\section*{Metal loss multiplied by the halide corrosion cycle}

\textbf{Premises.} An acid HX attacks a metal M, which enters its halide with valence $z$. Moisture then hydrolyses the halide:
\begin{equation}
\mathrm{M}+z\,\mathrm{HX}\rightarrow \mathrm{MX}_z+\tfrac{z}{2}\,\mathrm{H_2},
\qquad
\mathrm{MX}_z+z\,\mathrm{H_2O}\rightarrow \mathrm{M(OH)}_z+z\,\mathrm{HX}.
\end{equation}

\textbf{Conventions.}
\begin{itemize}
\item $N_0$ is the amount of HX trapped at the start, in moles. No further HX arrives.
\item One cycle is an attack that uses up all free HX, followed by one hydrolysis step.
\item Hydrolysis returns a fraction $r$ of the halide bound in that cycle, $0\le r<1$. The remaining fraction $1-r$ is locked: it takes no part in later cycles.
\item Returned HX attacks metal, not hydroxide. Metal and moisture are in excess and no HX escapes, unless a problem says otherwise.
\end{itemize}

\subsection*{Problem 1. One attack}
How much metal does the first attack consume, and how much halide is free for the second?

\textbf{Solution.} Each mole of metal binds $z$ moles of halide. The first attack binds $N_0$, so it consumes
\begin{equation}
L_1=\frac{N_0}{z}.
\end{equation}
Hydrolysis returns $rN_0$ as HX and locks $(1-r)N_0$. The second attack starts with $rN_0$.

\subsection*{Problem 2. A finite number of attacks}
Find the metal $L_n$ consumed in $n$ attacks.

\textbf{Solution.} Let $A_k$ be the free HX before attack $k+1$. Problem 1 applies to each cycle with $A_k$ in place of $N_0$:
\begin{equation}
A_{k+1}=rA_k,\quad A_0=N_0\quad\Rightarrow\quad A_k=r^kN_0 .
\end{equation}
Attack $k+1$ consumes $A_k/z$. Summing the geometric series gives
\begin{equation}
L_n=\frac{N_0}{z}\sum_{k=0}^{n-1}r^k=\frac{N_0}{z}\,\frac{1-r^n}{1-r}.
\end{equation}

\subsection*{Problem 3. The final loss}
(a) Find the loss after unlimited cycling. (b) Confirm it by a halide balance. (c) How many attacks reach a fraction $f$ of it, for $0<r<1$ and $0<f<1$?

\textbf{Solution.} (a) Since $r<1$, $r^n\to0$ and
\begin{equation}
L_\infty=\frac{N_0}{z(1-r)} .
\end{equation}
The first-attack loss is multiplied by $1/(1-r)$.

(b) Each mole of consumed metal binds $z$ moles of halide, of which $z(1-r)$ become locked. At the end all the halide is locked, so $z(1-r)L_\infty=N_0$. This is the result of (a).

(c) The ratio is $L_n/L_\infty=1-r^n$. Requiring $1-r^n\ge f$ and dividing by $\ln r<0$ gives
\begin{equation}
n\ge\frac{\ln(1-f)}{\ln r}.
\end{equation}

\subsection*{Problem 4. What locking does}
Drop the locking premise: each hydrolysis step now returns a fraction $r>0$ of \emph{all} halide bound at that moment, old and new. Find $L_n$.

\textbf{Solution.} After every attack all the halide is bound, in the amount $N_0$. Each hydrolysis step therefore returns $rN_0$, and the next attack binds it again. The first attack consumes $N_0/z$ and each of the other $n-1$ consumes $rN_0/z$:
\begin{equation}
L_n=\frac{N_0}{z}\left[1+(n-1)r\right].
\end{equation}
This grows without bound as $n$ increases. The finite $L_\infty$ of Problem 3 thus rests on the locking of the unreturned halide. The locking premise holds again from here on.

\subsection*{Problem 5. Hydrogen and water}
(a) Find the hydrogen released and the water used in unlimited cycling. (b) Find the metal loss if the water supply $W$ is smaller than this demand and hydrolysis uses all of it.

\textbf{Solution.} (a) The total HX consumed in attacks is $zL_\infty=N_0/(1-r)$. Each mole releases half a mole of $\mathrm{H_2}$:
\begin{equation}
N_{\mathrm{H_2}}=\frac{N_0}{2(1-r)} .
\end{equation}
The valence cancels. Of the HX consumed, $N_0$ was present at the start and the rest was returned. Each returned mole uses one mole of water:
\begin{equation}
W_\infty=\frac{N_0}{1-r}-N_0=\frac{rN_0}{1-r}.
\end{equation}

(b) The water $W<W_\infty$ returns $W$ moles of HX in total. The attacks then consume $N_0+W$ moles of HX, so
\begin{equation}
L_W=\frac{N_0+W}{z}.
\end{equation}
At $W=W_\infty$ this equals $L_\infty$.

\subsection*{Problem 6. Attack and hydrolysis at the same time}
Let attack consume free acid $a(t)$ at rate $k_1a$. Let hydrolysis process freshly bound halide $b(t)$ at rate $k_2b$, returning the fraction $r$ and locking the rest. Both rate constants are positive, $a(0)=N_0$ and $b(0)=0$. Does the final loss change?

\textbf{Solution.} The balances are
\begin{equation}
\dot a=-k_1a+rk_2b,\qquad \dot b=k_1a-k_2b .
\end{equation}
The coefficient matrix has trace $-(k_1+k_2)<0$ and determinant $k_1k_2(1-r)>0$. Both eigenvalues have negative real parts, so $a$ and $b$ tend to zero. Define $I_a=\int_0^\infty k_1a\,dt$ and $I_b=\int_0^\infty k_2b\,dt$. Integrating the balances over all time gives
\begin{equation}
-N_0=-I_a+rI_b,\qquad 0=I_a-I_b
\quad\Rightarrow\quad I_a=\frac{N_0}{1-r}.
\end{equation}
The metal loss is $I_a/z=L_\infty$. The rate constants set the time course and drop out of the final loss.

\subsection*{Problem 7. Purging between attacks}
Return to separate cycles. Before every attack, including the first, a purge sweeps out a fraction $q$ of the free HX, $0\le q\le1$. Find the final loss.

\textbf{Solution.} The first attack binds $(1-q)N_0$. Each later attack binds $r(1-q)$ times the amount bound by the one before. Hence
\begin{equation}
L_q=\frac{N_0}{z}\,\frac{1-q}{1-r(1-q)} .
\end{equation}
For $q=0$ this is $L_\infty$. Relative to that value, the purge leaves the fraction
\begin{equation}
\frac{L_q}{L_\infty}=\frac{(1-q)(1-r)}{1-r(1-q)} .
\end{equation}

Without a purge, the final loss climbs ever more steeply as the return fraction $r$ approaches 1. The curves give $L_q$ in units of the first-attack loss $N_0/z$, for fixed purge fractions $q=0$, 0.1 and 0.5. At the largest of these, the loss stays below that of a single unpurged attack over the whole range shown.

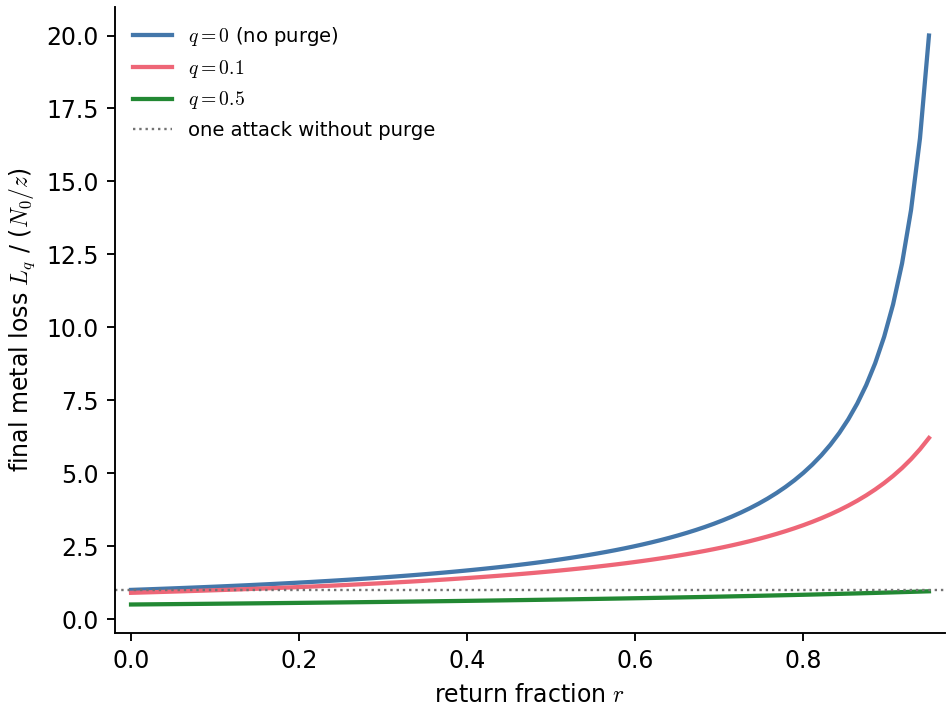

\subsection*{Problem 8. HBr residue in a steel etch exhaust}
A low spot in a steel exhaust line traps 2 g of HBr. The model steel is pure iron that dissolves with assumed valence $z=2$ and has an assumed density of 7.9 g/cm$^3$. The assumed return fraction is $r=0.9$. Attack is uniform over 100 cm$^2$ of a wall 2 mm thick. The atomic masses are 1.008 amu (H), 15.999 amu (O), 55.845 amu (Fe) and 79.904 amu (Br).

Find:
\begin{itemize}
\item[(a)] the iron loss and its depth;
\item[(b)] the number of attacks that reach the fraction $f=0.95$ of the final loss;
\item[(c)] the water demand, and the loss if hydrolysis receives and uses 0.5 g of water;
\item[(d)] the hydrogen partial pressure if the section is isolated, with a gas volume of 0.05 m$^3$ at 298 K;
\item[(e)] the loss if a purge sweeps out an assumed fraction $q=0.5$ of the free HBr before each attack;
\item[(f)] the loss without purge if $r$ is instead assumed to be 0.95.
\end{itemize}

\textbf{Solution.} The model reactions are
\begin{equation}
\mathrm{Fe}+2\,\mathrm{HBr}\rightarrow\mathrm{FeBr_2}+\mathrm{H_2},\qquad
\mathrm{FeBr_2}+2\,\mathrm{H_2O}\rightarrow\mathrm{Fe(OH)_2}+2\,\mathrm{HBr}.
\end{equation}

(a) The residue is $N_0=$ 24.7 mmol. One attack consumes $N_0/2$, or 0.690 g of iron. With the cycle,
\begin{equation}
L_\infty=\frac{N_0}{2(1-r)},
\end{equation}
which is 124 mmol, or 6.90 g. The multiplier is 10. With iron mass $m$, density $\rho$ and attacked area $S$, the depth is
\begin{equation}
d=\frac{m}{\rho S},
\end{equation}
or 0.0874 mm. This is less than the wall thickness, so the premise of excess metal is met for uniform attack.

(b) Problem 3(c) gives $n\ge$ 28.4, hence 29 attacks.

(c) Unlimited cycling uses $W_\infty=rN_0/(1-r)$, or 4.01 g of water. The stated supply is smaller, so Problem 5(b) applies. The loss is $(N_0+W)/2$, or 1.47 g of iron.

(d) With excess moisture, the released hydrogen is $N_0/[2(1-r)]$, equal to the iron loss in moles because $z=2$. Treat it as an ideal gas that all stays in the gas volume $V$ at temperature $T$:
\begin{equation}
p_{\mathrm{H_2}}=\frac{N_{\mathrm{H_2}}RT}{V}.
\end{equation}
This gives 6.12 kPa. The cycle multiplies the hydrogen by the same factor as the metal loss.

(e) With excess moisture and the purge, Problem 7 gives 0.627 g of iron. That is a fraction 0.0909 of the loss without purge.

(f) The loss becomes 13.8 g, which is 2 times the result of (a). The multiplier depends on the locked fraction $1-r$, and halving that fraction doubles the metal loss.